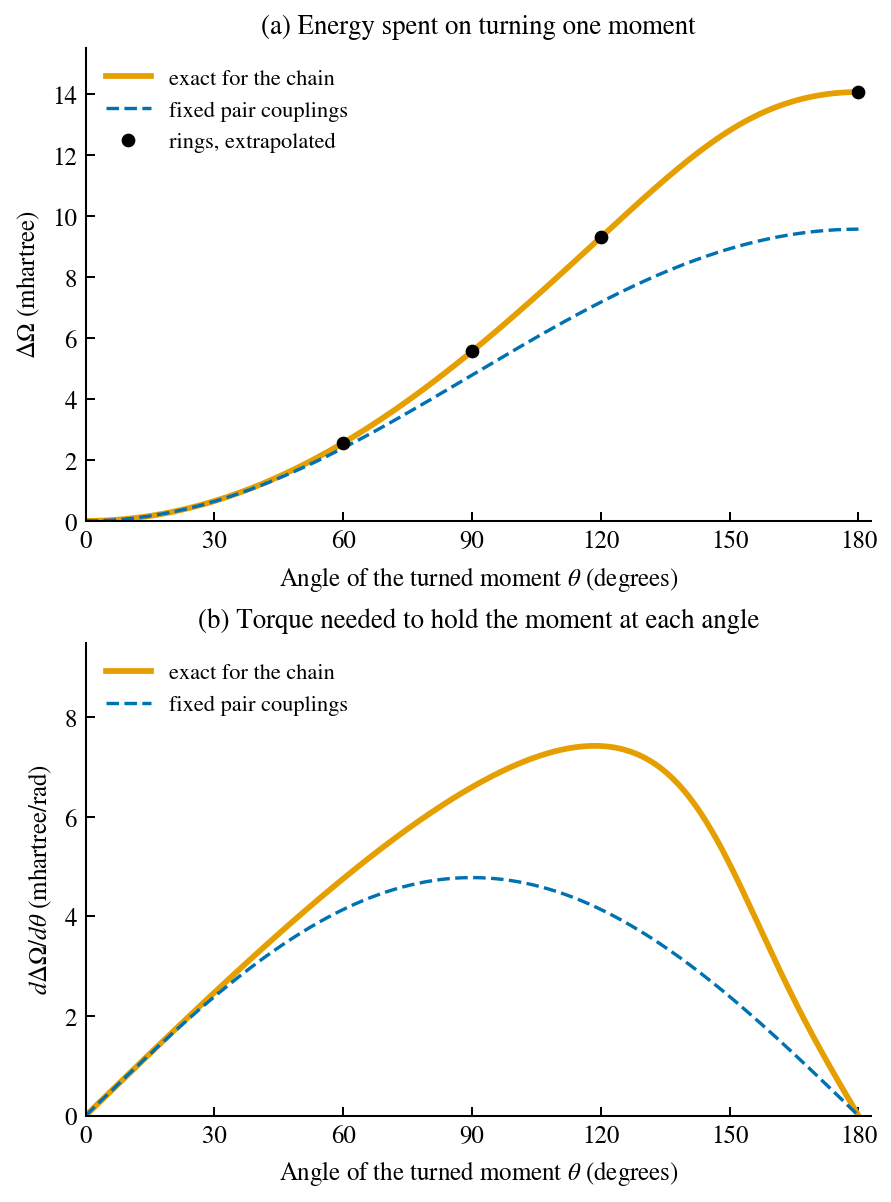

Hi Nilufar,

Set the torque ceiling for your chain run to 8 mhartree/rad, and let the constraint fix the angle rather than the torque. The reason is in panel (b), if you follow the one moment as it is slowly turned while all its neighbours stay put.

For the first 30° or so, the orange and dashed curves almost coincide. Here the pair exchange constants, which come from small rotations, tell you all you need about the restoring torque.

Now suppose you had taken the ceiling from those constants. The dashed curve peaks at about 4.8 mhartree/rad, at 90°, so that torque should just carry the moment over. Draw a horizontal line at this height and see where it first meets the orange curve: near 60°. The moment would stall there, with two thirds of the turn still ahead.

To get further, it has to pass the orange summit. Read off its height and you'll see how much room a ceiling of 8 leaves. Note its angle too, because the control problem changes there. Before the summit, a small slip forward meets a larger restoring torque, so a constant applied torque can hold the moment. Beyond it, the restoring torque falls as the angle grows, and the same slip runs away towards reversal. That is why I'd prescribe the angle and let the torque adjust.

The easier holding doesn't make the last stretch cheap. In panel (a), going from 120° to 180° costs about $14.1-9.3=4.8$ mhartree on the orange curve, against $9.6-7.2=2.4$ on the dashed one: twice as much.

The extra cost doesn't come from the moment's exchange splitting changing, since that is held fixed. Fixed pair couplings keep only the term linear in $1-\cos\theta$, where $\theta$ is the turning angle. The electrons also scatter repeatedly off the turned site, which brings in higher powers, and in this chain their sum raises the energy. The black points, from diagonalizing finite rings and extrapolating in length, land on the orange curve, so I trust it for this model.

The 8 is for the chain as we set it up: one orbital per site, hopping 20 mhartree, splitting 200 mhartree, up band half full and down band empty. If you switch on self-consistency, the splitting can respond to the rotation, and you'll need to find the summit again before choosing a ceiling.

Best,
Kofi